# Thermal loss of the Jullière ratio when the polarisation follows Bloch's law

## Model, conventions and claim

I model a Co$_2$MnSi/MgO/Co$_2$MnSi junction as two identical ferromagnetic electrodes separated by one barrier. No measured property of the three layers enters. The polarisation and its thermal coefficient are parameters, and the numbers below belong to this model.

In each electrode I call the majority spin $\uparrow$ and the minority spin $\downarrow$, with tunnelling densities of states $N_\uparrow$ and $N_\downarrow$. Their sum is $N$, and the polarisation is

$$P=\frac{N_\uparrow-N_\downarrow}{N_\uparrow+N_\downarrow},\qquad N_\uparrow=\frac{N(1+P)}{2},\qquad N_\downarrow=\frac{N(1-P)}{2}.$$

An electron keeps its spin while it tunnels, and each spin channel conducts in proportion to the product of the two densities it connects. With parallel magnetisations, majority states face majority states. With antiparallel magnetisations, majority states face minority states. With a common prefactor $K$,

$$G_{\rm P}=K\left(N_\uparrow^2+N_\downarrow^2\right),\qquad G_{\rm AP}=2KN_\uparrow N_\downarrow .$$

I normalise the magnetoresistance ratio by the parallel resistance:

$$r=\frac{R_{\rm AP}-R_{\rm P}}{R_{\rm P}}=\frac{G_{\rm P}-G_{\rm AP}}{G_{\rm AP}} .$$

The thermal premise is Bloch's law applied to the polarisation,

$$P(T)=P_0(1-s),\qquad s=aT^{3/2},\qquad 0<P_0<1,\quad 0\le s<1 .$$

A subscript 0 marks the value at $T=0$. The fractional loss is $L=1-r(T)/r_0$, and the claim is

$$\boxed{L=\frac{2aT^{3/2}}{1-P_0^2}\quad\text{to first order in }aT^{3/2}}$$

At equal $aT^{3/2}$ this loss grows with $P_0$, because the derivative of $2/(1-P_0^2)$ with respect to $P_0$ is $4P_0/(1-P_0^2)^2>0$.

## Route 1: differentiate the ratio with respect to the polarisation

I first write the ratio in terms of $P$. The numerator of $r$ is $K(N_\uparrow-N_\downarrow)^2=KN^2P^2$. The denominator is $2KN_\uparrow N_\downarrow=KN^2(1-P^2)/2$. Hence

$$r(P)=\frac{2P^2}{1-P^2},$$

which is the Jullière ratio for identical electrodes. Both $K$ and $N$ have cancelled.

A fractional loss calls for a logarithmic derivative. From

$$\ln r=\ln 2+2\ln P-\ln(1-P^2)$$

I get

$$\frac{d\ln r}{d\ln P}=2+\frac{2P^2}{1-P^2}=\frac{2}{1-P^2}.$$

The first term, 2, comes from the product of two polarisations in the numerator. The second comes from the denominator, which grows as $P$ falls.

Bloch's law gives $\delta P/P_0=-s$. To first order,

$$\frac{\delta r}{r_0}=-\frac{2s}{1-P_0^2},$$

and $L=-\delta r/r_0$ is the claimed result.

### The next order

To see what "first order" demands, I keep $s$ finite. Let $u=1-(1-s)^2=2s-s^2$. Then $P^2=P_0^2(1-u)$, and

$$\frac{r(T)}{r_0}=\frac{(1-u)(1-P_0^2)}{1-P_0^2+P_0^2u}.$$

Subtracting this from 1 leaves

$$L=\frac{u}{1-P_0^2+P_0^2u}.$$

Expansion in $s$ gives

$$L=\frac{2s}{1-P_0^2}-\frac{(1+3P_0^2)\,s^2}{(1-P_0^2)^2}+O(s^3).$$

The second term is small beside the first when

$$\frac{s(1+3P_0^2)}{2(1-P_0^2)}\ll1 .$$

So a small $s$ does not suffice by itself: it has to be small on the scale set by $1-P_0^2$. The sign of the deviation also follows at finite $s$. The difference between the linear loss and the full loss is

$$\frac{2s}{1-P_0^2}-L=\frac{(1-P_0^2)s^2+2sP_0^2u}{(1-P_0^2)(1-P_0^2+P_0^2u)},$$

which is positive for $0<s<1$. The linear formula therefore overstates the loss.

The endpoint $P_0=1$ lies outside the claim. There $r_0$ diverges, while at $s>0$ the ratio is finite:

$$r(T)=\frac{2(1-s)^2}{1-(1-s)^2}.$$

As $s\to0$ the product $s\,r(T)$ tends to 1, so the ratio of such a junction goes as $1/(aT^{3/2})$ at leading order. A fractional loss from an infinite starting value has no linear expansion.

### Dependence on the normalisation

The trend with $P_0$ rests on the choice of denominator. If I divide the resistance change by $R_{\rm AP}$ instead, the ratio becomes

$$\tilde r=\frac{G_{\rm P}-G_{\rm AP}}{G_{\rm P}}=\frac{2P^2}{1+P^2},\qquad \frac{d\ln\tilde r}{d\ln P}=\frac{2}{1+P^2}.$$

Its first-order fractional loss is $2s/(1+P_0^2)$, which decreases with $P_0$. The statement that highly polarised junctions lose their ratio faster thus refers to $r$, normalised by $R_{\rm P}$.

## Route 2: mix the spin channels and follow the conductances

Here I do not use $r(P)$ or its derivative. I let the thermal change act on the densities of states and then count conductance.

### Bloch's law as a mixing matrix

I hold $N$ and $K$ fixed for the moment. The majority density at temperature $T$ is

$$N_\uparrow(T)=\frac N2\left[1+P_0(1-s)\right]=\left(1-\frac s2\right)N_{\uparrow0}+\frac s2N_{\downarrow0}.$$

The minority density follows by exchanging the arrows. In matrix form,

$$\mathbf n(T)=M\mathbf n_0,\qquad \mathbf n=\begin{pmatrix}N_\uparrow\\N_\downarrow\end{pmatrix},\qquad M=\begin{pmatrix}1-s/2&s/2\\s/2&1-s/2\end{pmatrix}.$$

The polarisation law is therefore equivalent, at fixed $N$, to moving a weight $s/2$ of each spin density into the other. This is an identity for the densities and makes no statement about a microscopic scattering process.

### Two electrodes, two mixings

Let $X$ be the matrix that exchanges the two components of $\mathbf n$. The conductances are

$$G_{\rm P}=K\,\mathbf n^{\mathsf T}\mathbf n,\qquad G_{\rm AP}=K\,\mathbf n^{\mathsf T}X\mathbf n .$$

Since $M=(1-s/2)\mathbf 1+(s/2)X$, it is symmetric and commutes with $X$. Both electrodes are mixed, so $M^2$ appears in each conductance. With $X^2=\mathbf 1$,

$$M^2=(1-w)\mathbf 1+wX,\qquad w=s-\frac{s^2}{2}.$$

Inserting this gives

$$G_{\rm P}(T)=(1-w)G_{\rm P0}+wG_{\rm AP0},$$

$$G_{\rm AP}(T)=(1-w)G_{\rm AP0}+wG_{\rm P0}.$$

Heating transfers a share $w$ of each configuration's conductance to the other. The sum $G_{\rm P}+G_{\rm AP}$ stays constant, $G_{\rm P}$ falls and $G_{\rm AP}$ rises, because $G_{\rm P0}>G_{\rm AP0}$ for $P_0>0$.

### The ratio from the two conductances

The difference of the conductances shrinks by the factor $1-2w$:

$$G_{\rm P}(T)-G_{\rm AP}(T)=(1-2w)(G_{\rm P0}-G_{\rm AP0}).$$

For the denominator I use $G_{\rm P0}=(1+r_0)G_{\rm AP0}$, which follows from the definition of $r$:

$$G_{\rm AP}(T)=(1+wr_0)G_{\rm AP0}.$$

Their quotient is

$$r(T)=r_0\,\frac{1-2w}{1+wr_0},\qquad L=\frac{w(2+r_0)}{1+wr_0}.$$

Since $w=s$ to first order,

$$L=s\,(2+r_0).$$

This form contains the zero-temperature ratio in place of the polarisation. To convert it, I return to the conductances:

$$2+r_0=\frac{G_{\rm P0}+G_{\rm AP0}}{G_{\rm AP0}}=\frac{N^2}{2N_{\uparrow0}N_{\downarrow0}}=\frac{2}{1-P_0^2}.$$

Thus $L=2s/(1-P_0^2)$, in agreement with Route 1. The finite-$s$ expressions agree too: putting $w=u/2$ and $r_0=2P_0^2/(1-P_0^2)$ into the loss above reproduces $u/(1-P_0^2+P_0^2u)$.

The mixing picture separates two causes of loss. The part $2s$ is the shrinking conductance difference. The part $sr_0$ is the relative rise of the antiparallel conductance. The second part is the larger one when $r_0>2$, which means $P_0^2>1/2$. A highly polarised junction starts with a small $G_{\rm AP0}$ relative to $G_{\rm P0}$, so the same transferred share raises it by a larger fraction.

## Numbers for the model junction

I write the Bloch coefficient as $a=T_a^{-3/2}$, with an assumed temperature scale $T_a$ of 1500 K. This corresponds to $a$ = 1.72 × 10⁻⁵ K$^{-3/2}$. At $T$ = 50 K the polarisation has dropped by the fraction $s$ = 0.00609. I compare three assumed polarisations at this same $s$.

| Assumed $P_0$ | $r_0$ (%) | Linear loss (%) | Full loss (%) |
|---|---|---|---|
| 0.5 | 66.7 | 1.62 | 1.61 |
| 0.7 | 192 | 2.39 | 2.35 |
| 0.9 | 853 | 6.41 | 6.07 |

The losses are fractions of $r_0$, not percentage points of the ratio. They rise down the table although all three electrodes lose the same fraction of their polarisation. In the last row the quadratic term of the expansion has 5.49 % of the magnitude of the linear one.

The linear and full losses separate much more strongly for $P_0$ = 0.9 than for $P_0$ = 0.5 as the junction warms. Both are plotted against temperature with $T_a$ fixed at 1500 K. In each pair the linear formula lies above the full loss.

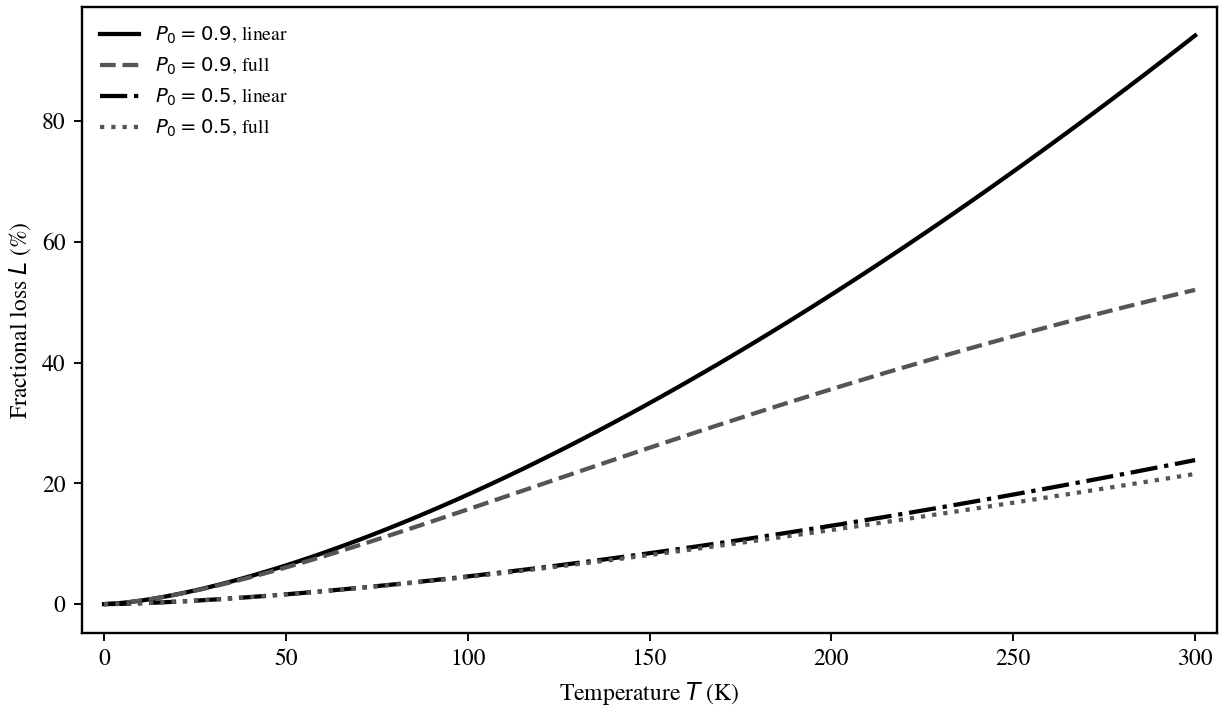

I can also turn the formula round and ask at which temperature a prescribed loss $L$ is reached. Solving the finite-$s$ expression for $u$ gives

$$u=\frac{L(1-P_0^2)}{1-LP_0^2},\qquad T=T_a\left(1-\sqrt{1-u}\right)^{2/3}.$$

For a loss of 5 percent, the model junction with $P_0$ = 0.5 reaches it at 107 K and the one with $P_0$ = 0.9 at 43.6 K.

## What each route assumes

**Shared premises.** Both routes take spin-conserving tunnelling and channel conductances proportional to products of densities of states. At each temperature, $K$ is the same for the two magnetic alignments. Both take Bloch's law for $P$ as given, with $0<P_0<1$, and both need $s(1+3P_0^2)\ll2(1-P_0^2)$ for the linear result. The comparison between junctions holds $aT^{3/2}$ fixed while $P_0$ changes.

**Route 1.** This route needs the ratio as a differentiable function of $P$. It needs no statement about how $N$ or $K$ changes with temperature, since both cancel before differentiation. Identical electrodes enter through $P_1=P_2$ and equal Bloch coefficients. Without that premise the ratio is $2P_1P_2/(1-P_1P_2)$, and the same logarithmic derivative gives

$$L=\frac{s_1+s_2}{1-P_1P_2}$$

to first order, where $s_i$ is the fractional drop of $P_i$ and the polarisations in the denominator are those at $T=0$. Setting the electrodes equal restores the claim.

**Route 2.** This route needs the individual densities, so I fixed $N$ and $K$ to write the mixing matrix. For the ratio this can be relaxed: if $KN^2$ changes with temperature by a factor common to both alignments, that factor multiplies $G_{\rm P}$ and $G_{\rm AP}$ alike and cancels. The sum $G_{\rm P}+G_{\rm AP}=K(N_\uparrow+N_\downarrow)^2=KN^2$ is constant only if $KN^2$ is fixed. The fall of $G_{\rm P}$ and the rise of $G_{\rm AP}$ are derived for fixed $KN^2$. Identical electrodes enter through the use of the same $\mathbf n_0$ and the same $M$ on both sides of the barrier.